Back-gating of the high-side transistor in a monolithic half-bridge

1. The bias of the substrate

A half-bridge consists of two transistors in series between a supply rail at the voltage V_bus and ground. The low-side transistor has its source at ground and its drain at the switch node. The high-side transistor has its source at the switch node and its drain at the rail. The two conduct in turn. In the monolithic circuit considered here both are made in one model AlGaN/GaN heterostructure, and each conducts through a two-dimensional electron gas (2DEG) at the interface between a barrier above and a buffer below. The two devices are isolated from each other laterally, but they lie on one conducting substrate, which is connected to ground.

For either transistor we define the back-gate voltage

V = V_S − V_sub,   (1)

where V_S is the voltage of its source and V_sub that of the substrate. The substrate is thus at −V relative to the source. We treat the on-state in the limit of vanishing drain–source voltage, in which source, channel and drain share one voltage. When the low-side transistor conducts, its source is at ground and V = 0. When the high-side transistor conducts, the switch node is at the rail and V = V_bus. The high-side 2DEG and the substrate then form a capacitor charged to the supply voltage, with the 2DEG as its positive plate.

2. Premises and conventions

The z axis points from the substrate towards the surface, q > 0 is the elementary charge, φ is the electrostatic potential and E = −dφ/dz. Capacitances are per unit area.

P1. Geometry. The electrostatics is one-dimensional: the gated and ungated regions are each treated as laterally uniform, without edge fields. The substrate is an ideal conductor with its upper face at z = −d. The 2DEG is a sheet of zero thickness at z = 0, with n electrons per unit area. The word buffer denotes all layers between these two planes, including the GaN channel layer.

P2. Dielectrics. Each layer responds linearly, with a permittivity ε(z) along z. The spontaneous polarisation and the piezoelectric polarisation of the built-in strain add up to a fixed polarisation P(z), which we count as a bound charge of density −dP/dz. At the channel interface it gives the sheet charge σ = P(0⁻) − P(0⁺). With P counted in this way we write D = εE, and Gauss's law reads

dD/dz = ρ.   (2)

Within the layers ρ contains the bound charge, the ionised dopants and the trapped charge, with sheets at inner interfaces included as delta functions.

P3. Insulating layers. No current flows through the buffer or the barrier, and no trap in them changes its occupation. Their charge density ρ(z) is therefore independent of V and of time.

P4. Free surface. Above the ungated regions the charge on the surface and the field outside it are independent of V.

P5. Ideal sheet. The 2DEG is in equilibrium with the source contact. As long as n > 0, its electrostatic potential φ(0) differs from V_S by a constant.

P6. Transport. The electrons drift along the sheet with a mobility μ that is independent of n and V. The contact resistances are independent of V.

3. Charge balance of the sheet

Let D_b = D(0⁻) be the displacement just below the sheet and D_t = D(0⁺) that just above it. Integration of Eq. (2) from a point z in the buffer up to the sheet gives

D(z) = D_b − ∫[z to 0] ρ(z′) dz′.   (3)

We define the buffer capacitance C_b and a weight function w by

1/C_b = ∫[−d to 0] dz/ε(z),   w(z) = C_b ∫[−d to z] dz′/ε(z′).   (4)

The weight rises monotonically from 0 at the substrate to 1 at the sheet. For a stack of uniform layers the first integral is the sum of their thicknesses divided by their permittivities, so the layers add as capacitors in series. For a single layer of permittivity ε_b, C_b = ε_b/d and w = 1 + z/d.

The potential difference across the buffer is U = φ(0) − φ(−d), which equals the integral of −D/ε over the buffer. Inserting Eq. (3),

U = −D_b/C_b + ∫[−d to 0] (dz/ε(z)) ∫[z to 0] ρ(z′) dz′.   (5)

The double integral extends over the triangle −d < z < z′ < 0. If the integration over z is done first, at fixed z′, it yields w(z′)/C_b. Multiplying by C_b and solving for D_b, we find

D_b = −C_b U + Q_b,   Q_b = ∫[−d to 0] w(z) ρ(z) dz.   (6)

The quantity Q_b is the buffer charge with each element weighted by its electrical closeness to the sheet.

The plane z = 0 carries the polarisation charge σ and the electron charge −qn. Gauss's law for a thin box around it gives D_t − D_b = σ − qn. Elimination of D_b with Eq. (6) leads to the charge balance

qn = σ + Q_b − D_t − C_b U.   (7)

This relation rests on P1 and P2 and holds for gated and ungated regions alike. The two kinds of region differ in the condition that fixes D_t.

4. The ungated regions

Integrate Eq. (2) from just above the sheet to just outside the surface. The result is that D_t equals the displacement outside minus the charge per unit area in the barrier and on the surface. By P3 and P4 none of these depends on V, so D_t is constant. The terms σ and Q_b are constant by P2 and P3. By P5 the potential of the sheet follows the source, while the potential of the conducting substrate follows V_sub. Hence U = U₀ + V, where U₀ is the built-in potential difference at V = 0.

Let n_s be the density of the ungated 2DEG at V = 0. Subtracting Eq. (7) at V = 0 from Eq. (7) at V removes all the constant terms and leaves

n(V) = n_s − C_b V/q.   (8)

A substrate at −V relative to the source thus lowers the density by C_b V/q. The polarisation charge, the barrier and the fixed buffer charge enter through n_s and have no influence on the slope. By Eqs. (3) and (6) the displacement changes by −C_b V at every depth in the buffer. The substrate therefore gains the charge −C_b V per unit area, and the sheet gains the opposite charge by giving up electrons to the contacts.

The density of Eq. (8) reaches zero at the back-gate pinch-off voltage

V_p = q n_s/C_b,   (9)

so that n = n_s(1 − V/V_p). At higher voltages the sheet is empty, P5 ceases to apply and Eq. (8) is not to be continued to negative n.

By P6 a lateral field of magnitude E_x drives a current per unit width qnμE_x. The sheet resistance, which is the ratio of the field to this current, is R_sh = 1/(qμn). With R_sh(0) = 1/(qμn_s) and Eq. (8),

R_sh(V) = R_sh(0)/[1 − C_b V/(q n_s)] = R_sh(0)/(1 − V/V_p),   V < V_p.   (10)

This is the back-gating law of the ungated sheet under P1 to P6. The mobility cancels from the ratio R_sh(V)/R_sh(0). The fractional rise of the resistance is V/(V_p − V), which is V/V_p to first order and diverges as V approaches V_p.

For a uniform buffer with n_s held fixed, V_p = q n_s d/ε_b is proportional to the thickness. The field added by the bias has the magnitude V/d, and at pinch-off it is q n_s/ε_b, which at fixed n_s is independent of the thickness. To reach the divergence within the premises, the buffer must remain insulating under this added field.

For a given n_s, Eq. (10) also fixes the thickness of a uniform buffer needed to keep the fractional rise at or below a chosen value r. The condition V/(V_p − V) ≤ r is equivalent to V_p ≥ V(1 + r)/r. At V = V_bus it becomes

d ≥ ε_b V_bus (1 + r)/(q n_s r).   (11)

Holding the substrate at some other constant voltage does not remove the difference between the two transistors. By Eq. (1) the conducting high side then has V = V_bus − V_sub and the conducting low side has V = −V_sub. The derivation of Eq. (8) holds for either sign of V, so as long as both sheets are occupied their densities differ by C_b V_bus/q, whatever the value of V_sub.

5. The gated region and the on-resistance

Let the gate be a metal electrode on an insulating stack of capacitance C_g, which includes the barrier and contains fixed charge as in P3. The gate is held at the voltage V_GS relative to the source of its own transistor, and V_GS is the same for both transistors in their on-states.

Integration of E = D/ε across the stack, as in Eq. (5), shows that the potential of the gate exceeds φ(0) by −D_t/C_g plus a constant due to the fixed charge. By P5 the same potential difference is V_GS plus a constant. Therefore D_t = −C_g V_GS + constant. Inserting this and U = U₀ + V into Eq. (7), we obtain for the density n_g under the gate

q n_g = C_g (V_GS − V_T0) − C_b V.   (12)

All the constants have been collected in V_T0, the gate voltage at which n_g vanishes when V = 0. Setting n_g = 0 at a general V gives the threshold voltage

V_T(V) = V_T0 + (C_b/C_g) V.   (13)

The threshold of the high-side transistor is thus shifted in the positive direction. At fixed V_GS the gated region loses the same number of electrons per unit area, C_b V/q, as the ungated region. With the zero-bias density n_g0 = C_g (V_GS − V_T0)/q, Eq. (12) takes the form

n_g = n_g0 (1 − V/V_pg),   V_pg = q n_g0/C_b.   (14)

Consider a transistor of width W with a gate of length L_g and with two ungated access regions, on the source and drain sides, of total length L_a. Let R_c be the sum of its two contact resistances. The same current passes through all these parts, so their resistances add. A region of length L contributes its sheet resistance times L/W, and Eqs. (10) and (14) give

R_on(V) = R_c + R_a/(1 − V/V_p) + R_g/(1 − V/V_pg),   (15)

where R_a = L_a/(W qμ n_s) and R_g = L_g/(W qμ n_g0). For two identical transistors the low side has the resistance R_on(0) and the high side R_on(V_bus). Expansion to first order in V gives

R_on(V) − R_on(0) ≈ (R_a/V_p + R_g/V_pg) V.   (16)

Equation (15) holds for V below the smaller of V_p and V_pg and diverges there. Since V_pg/V_p = n_g0/n_s, the region with the lower zero-bias density empties first. Raising the high-side gate voltage by C_b V_bus/C_g restores n_g, according to Eq. (12). It leaves the rise of the access resistance in place, because V_GS does not occur in Eq. (8).

6. A sheet with a finite density of states

Premise P5 ignores the motion of the Fermi level within the band as the sheet empties. To find its effect, we replace P5 by the following model. The electrons, still in equilibrium with the source, occupy one parabolic subband with effective mass m* and twofold spin degeneracy, and the subband edge E₀ differs from −qφ(0) by a constant. The density of states per unit area is g = m*/(πħ²).

Write ζ = E_F − E₀ for the Fermi energy measured from the edge, T for the temperature and k for Boltzmann's constant. Integration of the Fermi–Dirac function over the subband, and inversion of the result, give

n = gkT ln[1 + exp(ζ/kT)],   ζ(n) = kT ln[exp(n/(gkT)) − 1].   (17)

Equilibrium with the source means E_F = −qV_S + constant. It follows that φ(0) = V_S + ζ/q + constant. In an ungated region, with n_s still denoting the density at V = 0, the potential difference across the buffer is now U = U₀ + V + [ζ(n) − ζ(n_s)]/q. The subtraction that led to Eq. (8) gives q(n_s − n) = C_b (U − U₀), or

V = q(n_s − n)/C_b + [ζ(n_s) − ζ(n)]/q.   (18)

Define the quantum capacitance by differentiating Eq. (17):

C_q(n) = q² dn/dζ = q²g [1 − exp(−n/(gkT))].   (19)

By the mean value theorem, ζ(n_s) − ζ(n) = q²(n_s − n)/C_q(n′) for some density n′ between n and n_s. Equation (18) then becomes

q(n_s − n) = C_b V/[1 + C_b/C_q(n′)].   (20)

The buffer capacitance and the quantum capacitance act in series. For 0 < V < V_p the loss of electrons is therefore smaller than C_b V/q, and both n and n′ exceed the ideal-sheet density n_id given by Eq. (8). Because C_q increases with density, C_q(n′) > C_q(n_id). The loss consequently falls short of C_b V/q by a fraction less than C_b/C_q(n_id), which bounds the error of P5 within this model.

The right side of Eq. (18) increases monotonically as n decreases, and it grows without limit as n → 0, since ζ then tends to −∞. Every finite V therefore corresponds to a positive density. At T > 0 the pole of Eq. (10) is replaced by a finite resistance, and the density at V = V_p is the root of q²n/C_b = ζ(n_s) − ζ(n).

Under the gate, the shift of φ(0) by ζ/q acts on both capacitors and adds the term −(C_g + C_b) ζ(n_g)/q to the right side of Eq. (12). The two biases still enter through the combination C_g V_GS − C_b V. The gate voltage needed for any fixed density thus shifts by (C_b/C_g)V, as in Eq. (13).

7. A buffer whose charge changes

We now restore P5 and relax P3 for the buffer. If Q_b changes by ΔQ_b from the state in which n_s was defined, Eq. (7) gives for the ungated sheet

qn = q n_s − C_b V + ΔQ_b.   (21)

The capture of N_t electrons per unit area at the height z_t contributes ΔQ_b = −qN_t w(z_t). It lowers the density by a further N_t w(z_t), and this loss persists at V = 0 for as long as the electrons stay trapped. Positive charge stored in the buffer has the opposite sign and offsets the back-gating.

Let J(z, t) be the conduction current density in the buffer along z at time t. Charge conservation requires ∂ρ/∂t = −∂J/∂z. We insert this into the definition of Q_b and integrate by parts, using w(−d) = 0, w(0) = 1 and dw/dz = C_b/ε:

dQ_b/dt = ∫[−d to 0] (C_b/ε(z)) J dz − J(0⁻).   (22)

By Eq. (4) the positive weight C_b/ε integrates to one, so the first term is an average of J over the buffer. A leakage current that is uniform in z therefore leaves Q_b unchanged and does not alter Eq. (8). If |J| ≤ J_max throughout the buffer during a time τ counted from the reference state, each term of Eq. (22) is at most J_max in magnitude, and |ΔQ_b| ≤ 2J_max τ. The condition 2J_max τ ≪ C_b V is thus sufficient for the buffer to count as insulating in Eq. (8).

8. Numerical illustration

Take a half-bridge with V_bus = 48 V on a uniform buffer of thickness d = 2 μm. The remaining parameters are assumed values of a model device, and the results are those of this model. We assume a buffer of relative permittivity 10, a density n_s = 10¹³ cm⁻² and a mobility μ = 1500 cm²/(V s). For the gate we assume a stack of thickness 30 nm and relative permittivity 9, with V_T0 = 1.5 V and V_GS = 5 V. The assumed dimensions are W = 100 mm, L_a = 3 μm and L_g = 1 μm, and the assumed total contact resistance is R_c = 10 mΩ.

The buffer capacitance is C_b = 4.43 nF/cm². When the high side conducts, the field added in its buffer is 0.240 MV/cm, and its 2DEG loses C_b V_bus/q = 1.33 × 10¹² electrons per cm². Equation (9) gives V_p = 362 V, which corresponds to an added field of 1.81 MV/cm. The ungated sheet thus loses the fraction V_bus/V_p = 13.3 % of its electrons, and by Eq. (10) its resistance rises by the factor 1.153.

The gate capacitance is C_g = 266 nF/cm², so the threshold shifts by 0.80 V. Equation (14) gives V_pg = 210 V. This is below V_p, so the gated region would empty first. The supply voltage is below both values, and Eq. (15) applies. The two conducting transistors compare as follows.

Quantity | Low side | High side
Back-gate voltage (V) | 0 | 48
Ungated density (cm⁻²) | 1.00 × 10¹³ | 8.67 × 10¹²
Ungated sheet resistance (Ω per square) | 416 | 480
Threshold voltage (V) | 1.50 | 2.30
Density under the gate (cm⁻²) | 5.80 × 10¹² | 4.48 × 10¹²
Access resistance (mΩ) | 12.5 | 14.4
Resistance under the gate (mΩ) | 7.2 | 9.3
On-resistance (mΩ) | 29.7 | 33.7

To check P5, assume an effective mass of 0.2 electron masses and T = 300 K. Equation (19) gives C_q(n_id) = 13.1 μF/cm² at the high-side density, so the bound on the fractional error of the density loss is 3.37 × 10⁻⁴. The numerical solution of Eq. (18) gives a fractional error of 3.35 × 10⁻⁴, within this bound. At V = V_p the same equation leaves 7.4 × 10⁹ electrons per cm², so the divergence is replaced by a resistance 1400 times the zero-bias value.

To quantify P3, assume an operating time τ = 1 s and ask that ΔQ_b stay within 1 % of C_b V_bus. By the bound following Eq. (22), a buffer current density of at most 1.1 × 10⁻⁹ A/cm² is sufficient.

In this model, back-gating raises the ungated sheet resistance of the high-side transistor by 15.3 % and its on-resistance by 13.6 % over that of the identical low-side transistor. To hold the rise of the sheet resistance to 5 % at the same supply voltage and the same n_s, Eq. (11) requires a buffer at least 5.57 μm thick.

The back-gate voltage V is varied in the figure, which shows the ungated sheet resistance, the resistance under the gate and the on-resistance, each divided by its low-side value at V = 0, for the model device with d = 2 μm and V_GS = 5 V. All three rise linearly at first and then more steeply, and the resistance under the gate rises fastest because V_pg = 210 V lies below V_p = 362 V. The high side, marked at V_bus = 48 V, is still far from either divergence.

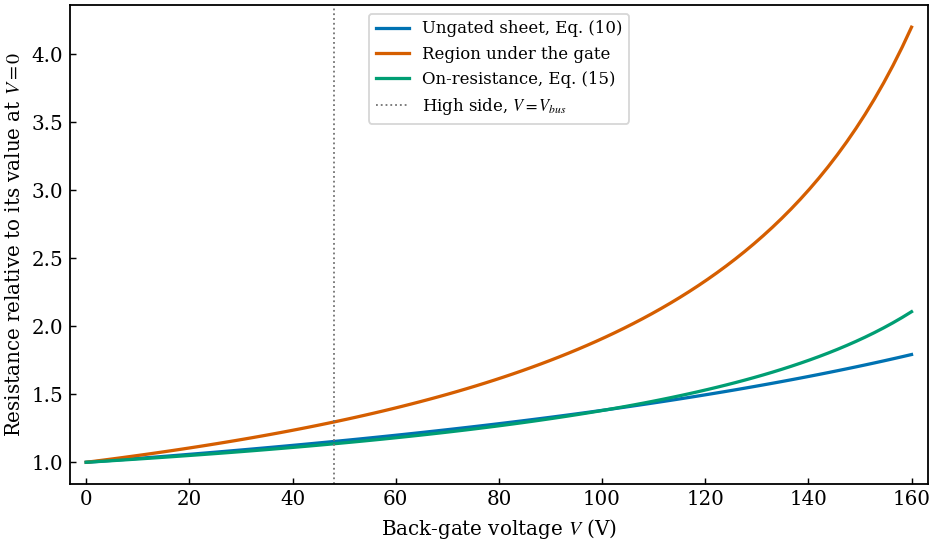

